# Kramers degeneracy of spinor Bloch bands

## Premises and theorem

An electron in a rigid crystal is described by a spinor $\psi=(\psi_\uparrow,\psi_\downarrow)^{\mathsf T}$ and the Hamiltonian

$$H=\frac{\mathbf p^2}{2m_e}+V(\mathbf r)+\frac{\hbar}{4m_e^2c^2}\,\boldsymbol\sigma\cdot(\nabla V\times\mathbf p).\tag{1}$$

The Pauli matrices $\boldsymbol\sigma$ have their standard form, with $\sigma_z$ diagonal and $\sigma_y$ imaginary. The potential energy $V$ is real, independent of spin and periodic under the lattice vectors $\mathbf R$. There is no magnetic field and no exchange field.

The Bloch spinors of wave vector $\mathbf k$ obey $\psi(\mathbf r+\mathbf R)=e^{i\mathbf k\cdot\mathbf R}\psi(\mathbf r)$ and form a space $\mathcal B_{\mathbf k}$. The scalar product is taken over one primitive cell and is antilinear in its first argument. On each $\mathcal B_{\mathbf k}$, $H$ is taken to be self-adjoint, with discrete levels of finite multiplicity. These are numbered upwards, $E_1(\mathbf k)\le E_2(\mathbf k)\le\dots$, each repeated according to its multiplicity. Reciprocal lattice vectors $\mathbf G$ satisfy $e^{i\mathbf G\cdot\mathbf R}=1$ for all $\mathbf R$.

Time reversal and inversion are defined by

$$T=-i\sigma_yK,\qquad (P\psi)(\mathbf r)=\psi(-\mathbf r),$$

where $K$ is complex conjugation in the position representation.

**Theorem.**

1. $T^2=-1$ and $E_n(\mathbf k)=E_n(-\mathbf k)$. The states $\psi$ at $\mathbf k$ and $T\psi$ at $-\mathbf k$ have opposite spin expectation values.
2. At $\mathbf k=\mathbf G/2$ every level has even multiplicity.
3. If also $V(-\mathbf r)=V(\mathbf r)$, then $(PT)^2=-1$ and every level has even multiplicity at every $\mathbf k$. The bands coincide in pairs, $E_{2j-1}(\mathbf k)=E_{2j}(\mathbf k)$, and the partners $\psi$ and $PT\psi$ have opposite spin expectation values.

The proofs use (1) through its symmetries. The theorem therefore holds for any spinor Hamiltonian with such a spectrum that commutes with the lattice translations, with $T$ and, for part 3, with $P$.

## Problem 1. The time-reversal operator

Show that $T^2=-1$, that $T$ is antiunitary, meaning antilinear and invertible with

$$\langle T\phi|T\psi\rangle=\langle\psi|\phi\rangle,\tag{2}$$

and that $T$ commutes with $H$.

**Solution.** The matrix $-i\sigma_y$ is real, and

$$T\begin{pmatrix}\psi_\uparrow\\ \psi_\downarrow\end{pmatrix}=\begin{pmatrix}0&-1\\1&0\end{pmatrix}\begin{pmatrix}\psi_\uparrow^*\\ \psi_\downarrow^*\end{pmatrix}=\begin{pmatrix}-\psi_\downarrow^*\\ \psi_\uparrow^*\end{pmatrix}.$$

A second application gives $(-\psi_\uparrow,-\psi_\downarrow)^{\mathsf T}$, so $T^2=-1$ and $T^{-1}=-T$. The conjugation makes $T$ antilinear. The integrand of $\langle T\phi|T\psi\rangle$ is $\phi_\downarrow\psi_\downarrow^*+\phi_\uparrow\psi_\uparrow^*$, which is that of $\langle\psi|\phi\rangle$. This proves (2).

Conjugation leaves $\mathbf r$ and the real functions $V$ and $\nabla V$ unchanged, and it reverses $\mathbf p=-i\hbar\nabla$. For the spin, $T\sigma_jT^{-1}=\sigma_y\sigma_j^*\sigma_y$. The matrices $\sigma_x$ and $\sigma_z$ are real and anticommute with $\sigma_y$, while $\sigma_y^*=-\sigma_y$. Hence

$$T\mathbf pT^{-1}=-\mathbf p,\qquad T\boldsymbol\sigma T^{-1}=-\boldsymbol\sigma.$$

The kinetic term of (1) contains two factors $\mathbf p$. The spin–orbit term contains one factor $\mathbf p$ and one factor $\boldsymbol\sigma$. In both the signs cancel, so $THT^{-1}=H$.

## Problem 2. Kramers' lemma

Let an antiunitary operator $\Theta$ with $\Theta^2=-1$ map a space into itself and commute with a self-adjoint $H$ on that space. Show that every eigenspace of finite dimension has even dimension. Show also that an antiunitary operator which anticommutes with $\boldsymbol\sigma$ reverses the spin expectation value.

**Solution.** If $H\psi=E\psi$, then $H\Theta\psi=E\,\Theta\psi$, because $E$ is real. By (2), which holds for $\Theta$ by definition, $\Theta\psi$ has the same norm as $\psi$. Setting $\phi=\Theta\psi$ in (2) gives

$$\langle\psi|\Theta\psi\rangle=\langle\Theta^2\psi|\Theta\psi\rangle=-\langle\psi|\Theta\psi\rangle=0.$$

Thus $\psi$ and $\Theta\psi$ are two orthogonal states of the same energy, called a Kramers pair.

Let $\chi$ be a further state of the eigenspace, orthogonal to both. Then

$$\langle\Theta\psi|\Theta\chi\rangle=\langle\chi|\psi\rangle=0,\qquad \langle\psi|\Theta\chi\rangle=-\langle\Theta^2\psi|\Theta\chi\rangle=-\langle\chi|\Theta\psi\rangle=0.$$

The orthogonal complement of the pair within the eigenspace is therefore mapped into itself by $\Theta$, and the argument can be repeated there. Each step removes two dimensions until none is left, so the dimension is even.

If $\Theta\boldsymbol\sigma=-\boldsymbol\sigma\Theta$, then (2) and the hermiticity of $\boldsymbol\sigma$ give

$$\langle\Theta\psi|\boldsymbol\sigma\Theta\psi\rangle=-\langle\Theta\psi|\Theta\boldsymbol\sigma\psi\rangle=-\langle\psi|\boldsymbol\sigma\psi\rangle.\tag{3}$$

## Problem 3. Time reversal of Bloch states

Prove parts 1 and 2 of the theorem. Show that the points $\mathbf G/2$ of the face-centred cubic (fcc) lattice are Γ, three points X and four points L, and that none lies in the interior of the line Γ–L.

**Solution.** The conjugate of the Bloch condition, multiplied by the constant matrix $-i\sigma_y$, is

$$(T\psi)(\mathbf r+\mathbf R)=e^{-i\mathbf k\cdot\mathbf R}\,(T\psi)(\mathbf r).$$

Hence $T$ maps $\mathcal B_{\mathbf k}$ one-to-one onto $\mathcal B_{-\mathbf k}$. It preserves energies and orthonormality, so the two spaces carry the same levels with the same multiplicities, and $E_n(\mathbf k)=E_n(-\mathbf k)$. Equation (3) gives the reversal of spin. This proves part 1.

The lemma requires an operator that maps one space into itself. The spaces $\mathcal B_{\mathbf k}$ and $\mathcal B_{-\mathbf k}$ coincide if and only if $e^{2i\mathbf k\cdot\mathbf R}=1$ for all $\mathbf R$, that is, $\mathbf k=\mathbf G/2$. At these points the lemma applies with $\Theta=T$, which proves part 2.

Write $\mathbf G=n_1\mathbf b_1+n_2\mathbf b_2+n_3\mathbf b_3$ in primitive reciprocal vectors. A change of any $n_j$ by 2 shifts $\mathbf G/2$ by a reciprocal lattice vector, so there are eight inequivalent points, with $n_j\in\{0,1\}$. For the fcc lattice of cube edge $a$, in cubic axes,

$$\mathbf b_1=\frac{2\pi}{a}(-1,1,1),\quad \mathbf b_2=\frac{2\pi}{a}(1,-1,1),\quad \mathbf b_3=\frac{2\pi}{a}(1,1,-1).$$

The choice $n_1=n_2=n_3=0$ is Γ. The three choices with two $n_j$ equal to 1 are the X points, such as $(2\pi/a)(0,0,1)$. The four choices with one or three $n_j$ equal to 1 are the L points, such as $(\pi/a)(1,1,1)$. The line Γ–L is

$$\mathbf k=\frac qa(1,1,1),\qquad 0\le q\le\pi.\tag{4}$$

On it $2\mathbf k=(q/\pi)(\mathbf b_1+\mathbf b_2+\mathbf b_3)$. This is a reciprocal lattice vector at $q=0$ and $q=\pi$, and at no value in between.

## Problem 4. Adding inversion

Prove part 3 of the theorem, and show that the spin expectation values summed over any level vanish at every $\mathbf k$.

**Solution.** The operator $P$ is unitary, satisfies $P^2=1$, reverses $\mathbf r$ and $\mathbf p$, and leaves $\boldsymbol\sigma$ unchanged. For an even $V$ the gradient $\nabla V$ is odd, so $\nabla V\times\mathbf p$ is unchanged and $P$ commutes with $H$.

Reversal of the argument $\mathbf r$ commutes with conjugation and with a constant spin matrix. Therefore $PT=TP$, and the antiunitary product satisfies

$$(PT)^2=P^2T^2=-1.$$

For a Bloch spinor,

$$(P\psi)(\mathbf r+\mathbf R)=\psi(-\mathbf r-\mathbf R)=e^{-i\mathbf k\cdot\mathbf R}(P\psi)(\mathbf r),$$

so $P$ reverses $\mathbf k$, as $T$ does. The product $PT$ maps each $\mathcal B_{\mathbf k}$ into itself. The lemma with $\Theta=PT$ then gives even multiplicity at every $\mathbf k$, and counting upwards gives $E_{2j-1}(\mathbf k)=E_{2j}(\mathbf k)$.

Since $PT$ anticommutes with $\boldsymbol\sigma$, equation (3) shows that the two partners have opposite spin expectation values. Each level has an orthonormal basis of such pairs, so the trace of $\boldsymbol\sigma$ over the level is zero.

## Problem 5. A d-band model on the fcc lattice

Place five d orbitals $|m\rangle$, $m=-2,\dots,2$, on each fcc site. They share a real radial function, have angular parts $Y_{2m}$ in the Condon–Shortley convention, and are taken as orthonormal over all sites. The orbital and spin axes are $x\parallel[11\bar2]$, $y\parallel[\bar110]$ and $z\parallel[111]$. The on-site energy is the zero of energy.

The hopping is assumed to be of pure σ type between nearest neighbours. On a bond of direction $\mathbf n$ it joins the two orbitals that have zero angular momentum about $\mathbf n$, with amplitude $-t$, where $t>0$. Show that along the line (4) the orbital Hamiltonian $h$ has the diagonal elements $h_{mm}=\varepsilon_{|m|}$, with

$$\varepsilon_0=-\tfrac32t(1+\cos q),\qquad \varepsilon_1=-2t\cos q,\qquad \varepsilon_2=-\tfrac14t(9+\cos q),\tag{5}$$

and that its remaining elements vanish except for

$$h_{2,-1}=h_{-1,2}=w,\qquad h_{-2,1}=h_{1,-2}=-w,\qquad w=-\frac{t\cos q}{\sqrt2}.\tag{6}$$

**Solution.** Define $C_m=\sqrt{4\pi/5}\,Y_{2m}$. In polar angles,

$$C_0=\tfrac12(3\cos^2\theta-1),\quad C_{\pm1}=\mp\sqrt{\tfrac32}\,\sin\theta\cos\theta\,e^{\pm i\varphi},\quad C_{\pm2}=\sqrt{\tfrac38}\,\sin^2\theta\,e^{\pm2i\varphi}.$$

By the addition theorem of spherical harmonics, the normalised orbital with zero angular momentum about $\mathbf n$ is $\sum_mC_m^*(\mathbf n)|m\rangle$. In the basis of Bloch sums with phases $e^{i\mathbf k\cdot\mathbf R}$,

$$h_{mm'}=-t\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\,C_m^*(\hat{\mathbf R})\,C_{m'}(\hat{\mathbf R}).$$

The sum runs over the twelve neighbours, which in cubic axes are $(a/2)(\pm1,\pm1,0)$ and their permutations.

Six neighbours lie in the (111) plane and have $\mathbf k\cdot\mathbf R=0$. Their angles are $\theta=\pi/2$ and $\varphi=\pi/6+j\pi/3$, with $j=0,\dots,5$. The sum over $\varphi$ removes all terms with $m\ne m'$. Here $|C_m|^2$ equals $1/4$, $0$ and $3/8$ for $|m|=0,1,2$, so these neighbours contribute $-3t/2$, $0$ and $-9t/4$ to the diagonal.

Three neighbours lie in the next plane and have $\mathbf k\cdot\mathbf R=q$. Their angles are $\cos\theta=\sqrt{2/3}$ and $\varphi=0,2\pi/3,4\pi/3$, which give

$$C_0=\tfrac12,\qquad C_{\pm1}=\mp\frac{e^{\pm i\varphi}}{\sqrt3},\qquad C_{\pm2}=\frac{e^{\pm2i\varphi}}{2\sqrt6}.$$

The last three neighbours are opposite to these, with the same $C_m$ and the phase $-q$. The sum over $\varphi$ keeps the terms in which $m-m'$ is a multiple of 3. For these terms the six neighbours outside the plane give $-6t\cos q\;C_mC_{m'}$, evaluated at $\varphi=0$. The diagonal contributions are $-\tfrac32t\cos q$, $-2t\cos q$ and $-\tfrac14t\cos q$, which complete (5). The index pairs $(2,-1)$ and $(-2,1)$ give (6).

## Problem 6. The Kramers pairs of the model

Add an on-site spin–orbit term with real $\xi$, so that $\mathcal H=h+\xi\,\boldsymbol\ell\cdot\mathbf s$. The orbital angular momentum $\boldsymbol\ell$ and the spin $\mathbf s=\boldsymbol\sigma/2$ are in units of $\hbar$. Show that this $10\times10$ matrix splits into two copies of a block $A$ and two blocks $B_\pm$,

$$A=\begin{pmatrix}\varepsilon_0&\sqrt{3/2}\,\xi&0\\ \sqrt{3/2}\,\xi&\varepsilon_1-\xi/2&w\\0&w&\varepsilon_2+\xi\end{pmatrix},\qquad B_\pm=\begin{pmatrix}\varepsilon_1+\xi/2&\xi\mp iw\\ \xi\pm iw&\varepsilon_2-\xi\end{pmatrix},\tag{7}$$

and that $PT$ exchanges the two copies of $A$ and exchanges $B_+$ with $B_-$.

**Solution.** Use $\boldsymbol\ell\cdot\mathbf s=\ell_zs_z+\tfrac12(\ell_+s_-+\ell_-s_+)$. The spin–orbit term has the diagonal elements $\xi ms_z$ and the spin-flip elements

$$\langle m+1,\downarrow|\mathcal H|m,\uparrow\rangle=\tfrac12\xi\sqrt{6-m(m+1)}.$$

These equal $\xi$ for $m=1,-2$ and $\sqrt{3/2}\,\xi$ for $m=0,-1$. The spin–orbit term conserves $m+s_z$, and the hopping changes it by $0$ or $\pm3$. States whose values of $m+s_z$ differ modulo 3 are therefore uncoupled, which leaves sets of three, three and four states.

The d orbitals are even under inversion, and $Y_{2m}^*=(-1)^mY_{2,-m}$. Since $P$ and $T$ each reverse $\mathbf k$, the Bloch sums at a given $\mathbf k$ transform as

$$PT|m,\uparrow\rangle=(-1)^m|{-m},\downarrow\rangle,\qquad PT|m,\downarrow\rangle=-(-1)^m|{-m},\uparrow\rangle.\tag{8}$$

In the first set, with the basis $|0,\downarrow\rangle$, $|{-1},\uparrow\rangle$, $|2,\uparrow\rangle$, the elements above form $A$. By (8) the images of these states are $-|0,\uparrow\rangle$, $-|1,\downarrow\rangle$, $|{-2},\downarrow\rangle$, which span the second set. The relative sign of the last two states cancels the sign of $h_{1,-2}=-w$, so the matrix in this basis is again $A$. Its eigenvalues $E^A_1\le E^A_2\le E^A_3$ thus occur twice.

In the third set define

$$|u_\pm\rangle=\frac{|1,\uparrow\rangle\pm i|{-1},\downarrow\rangle}{\sqrt2},\qquad |v_\pm\rangle=\frac{|2,\downarrow\rangle\pm i|{-2},\uparrow\rangle}{\sqrt2}.$$

The off-diagonal part of $\mathcal H$ sends $|1,\uparrow\rangle$ to $\xi|2,\downarrow\rangle-w|{-2},\uparrow\rangle$, and $|{-1},\downarrow\rangle$ to $w|2,\downarrow\rangle+\xi|{-2},\uparrow\rangle$. It therefore sends $|u_\pm\rangle$ to $(\xi\pm iw)|v_\pm\rangle$, which gives $B_\pm$. Equation (8) and antilinearity give $PT|u_+\rangle=-i|u_-\rangle$ and $PT|v_+\rangle=-i|v_-\rangle$. Both blocks have the eigenvalues

$$E^B_\nu=\bar E+\nu\sqrt{\Delta^2+w^2+\xi^2},\qquad \nu=\pm1,\tag{9}$$

where

$$\bar E=\frac{\varepsilon_1+\varepsilon_2}{2}-\frac\xi4,\qquad \Delta=\frac{\varepsilon_1-\varepsilon_2}{2}+\frac{3\xi}{4}.$$

The ten states form five Kramers pairs at every $q$.

## Problem 7. Removing inversion

Add the spin-independent hopping matrix $+\eta M/6$ for each of the three neighbours with phase $q$, and $-\eta M/6$ for each of the three opposite neighbours. Here $\eta$ is real and

$$M=|2\rangle\langle-1|-|{-2}\rangle\langle1|-|{-1}\rangle\langle2|+|1\rangle\langle-2|.$$

Show that parts 1 and 2 of the theorem still hold, while for $\xi\eta\ne0$ levels of odd multiplicity appear at every interior point of Γ–L.

**Solution.** Since $M^\dagger=-M$, opposite bonds carry adjoint matrices and the new term is Hermitian. The rule $K|m\rangle=(-1)^m|{-m}\rangle$ leaves $M$ unchanged, so $T$ remains a symmetry. Inversion exchanges opposite bonds and reverses the sign of the term, so $P$ is broken.

The Bloch sum adds $i\eta M\sin q$ to $h$. Then $h_{2,-1}=W$ and $h_{-2,1}=-W$, with $W=w+i\eta\sin q$, and the transposed elements are their conjugates. The steps of Problem 6 go through with $W$ in place of $w$ below the diagonal of each block. The two copies of $A$ remain equal to each other. In $B_\pm$ the coupling becomes $\xi\pm iW$, so

$$E^{B_\pm}_\nu(q)=\bar E+\nu\sqrt{\Delta^2+w^2+(\xi\mp\eta\sin q)^2}.\tag{10}$$

The quantities $\bar E$, $\Delta$ and $w$ are even in $q$, so $E^{B_+}_\nu(q)=E^{B_-}_\nu(-q)$. The eigenvalues of $A$ depend on $W$ through $|W|^2$, which is also even in $q$. This is part 1. At $q=0$ and $q=\pi$ the sine vanishes and all levels are paired, which is part 2.

For $0<q<\pi$ the two radicands in (10) differ by $4\xi\eta\sin q\ne0$. The larger one gives two levels that each occur once in the $B$ blocks. The two copies of $A$ add an even number to any multiplicity, so these levels have odd multiplicity. The premise of inversion symmetry therefore cannot be dropped from part 3. The splitting vanishes if either $\xi$ or $\eta$ is zero.

## Problem 8. Fcc gold along Γ–L

Treat gold as a perfect fcc crystal with one atom per primitive cell, under the premises of (1), with a potential that has the symmetry of the lattice.

(a) Show that every band is at least doubly degenerate along the whole line Γ–L.

(b) Evaluate the bands of the fcc model of Problem 6 with the assumed parameters $t$ = 0.8 eV and $\xi$ = 0.6 eV, and find the multiplicities at Γ and L. All numbers that follow belong to this model and are not data for gold.

(c) Find the spin expectation values of the pair $E^A_1$ at $q=\pi/2$.

(d) Find the splitting at $q=\pi/2$ when inversion is removed with an assumed $\eta$ = 0.1 eV.

**Solution.** (a) The fcc lattice contains $-\mathbf R$ together with $\mathbf R$. Each nucleus is thus a centre of inversion, and $V$ is even about it. By part 3, every level on Γ–L has even multiplicity, whatever the form of $V$ and the strength of the spin–orbit term. At Γ and at L, which is $(\mathbf b_1+\mathbf b_2+\mathbf b_3)/2$, this already follows from $T$. In the interior, $T$ leads to the inequivalent point $-\mathbf k$, and $PT$ supplies the partner at the same $\mathbf k$.

(b) The eigenvalues of $A$ in (7) and the levels (9) are listed in eV. Each entry stands for one Kramers pair.

| $q/\pi$ | $E^B_{-1}$ | $E^A_1$ | $E^A_2$ | $E^A_3$ | $E^B_{+1}$ |
|---|---|---|---|---|---|
| 0 (Γ) | -3.000 | -3.000 | -1.800 | -0.900 | -0.900 |
| 1/4 | -2.805 | -2.579 | -1.495 | -0.747 | -0.568 |
| 1/2 | -2.527 | -1.612 | -1.200 | 0.112 | 0.427 |
| 3/4 | -2.394 | -1.177 | -0.642 | 1.240 | 1.567 |
| 1 (L) | -2.360 | -1.160 | -0.269 | 1.729 | 2.060 |

At Γ the characteristic polynomial of $A$ factorises as

$$\det(E-A)=(E+3t-\xi)\left[\Big(E+\frac{9t+\xi}{4}\Big)^2-\frac{9t^2+6t\xi+25\xi^2}{16}\right].$$

The square bracket equals $\det(E-B_\pm)$ at $q=0$, so two $A$ pairs coincide with the two $B$ pairs. In ascending order the multiplicities at Γ are 4, 2 and 4, with the twofold level at $\xi-3t$. At $q=\pi/4$ each fourfold level has separated into two pairs. At L the five energies are distinct, and each has multiplicity 2.

The energies of the model are plotted along Γ–L for $t$ = 0.8 eV and $\xi$ = 0.6 eV, with inversion intact ($\eta=0$). The ten states give only five curves, because $PT$ makes each curve a Kramers pair at every $q$. Towards Γ the two lowest curves merge into one fourfold level and the two highest into another, while $E^A_2$ remains twofold.

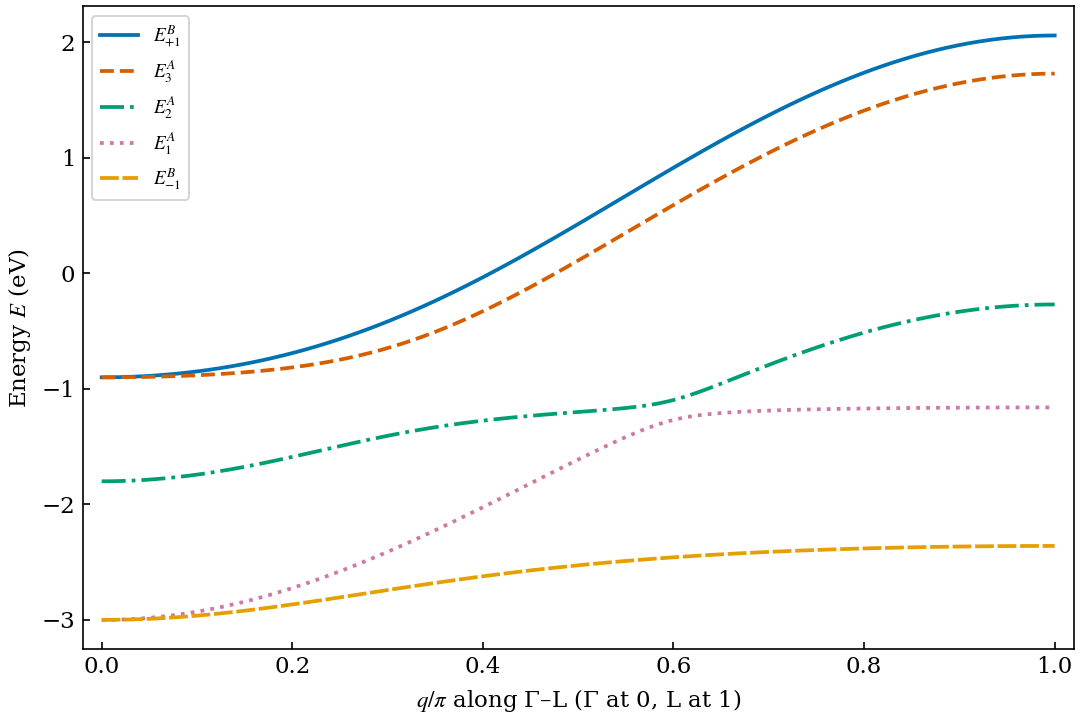

(c) At $q=\pi/2$ the element $w$ vanishes and $|2,\uparrow\rangle$ decouples. With Pauli matrices $\boldsymbol\tau$ acting on the basis $|0,\downarrow\rangle$, $|{-1},\uparrow\rangle$, the rest of $A$ is

$$-\frac{3t+\xi}{4}-\frac{3t-\xi}{4}\,\tau_z+\sqrt{\tfrac32}\,\xi\,\tau_x.$$

For the assumed parameters its lower eigenvalue is $E^A_1$. In the lower state $\langle\boldsymbol\tau\rangle$ is the unit vector opposite to the vector that multiplies $\boldsymbol\tau$. Since $\sigma_z=-\tau_z$ in this basis,

$$\langle\sigma_z\rangle=-\frac{3t-\xi}{\sqrt{(3t-\xi)^2+24\xi^2}}.$$

The transverse components vanish, because the two basis states have different $m$. The value of $\langle\sigma_z\rangle$ along [111] is −0.522, and by (3) the $PT$ partner has 0.522. Both have magnitude below 1, so the partners have opposite spin expectation values without being eigenstates of $\sigma_z$.

(d) At $q=\pi/2$ one has $w=0$ and $\Delta=(9t+6\xi)/8$. By (10), each $B$ pair splits by

$$\delta=\sqrt{\Delta^2+(\xi+\eta)^2}-\sqrt{\Delta^2+(\xi-\eta)^2},$$

which is 81.1 meV. The splitting closes at Γ and L, where $T$ enforces the pairing. For $\eta=0$ the model has the inversion symmetry of the fcc lattice, and $PT$ keeps all five pairs degenerate along the whole line.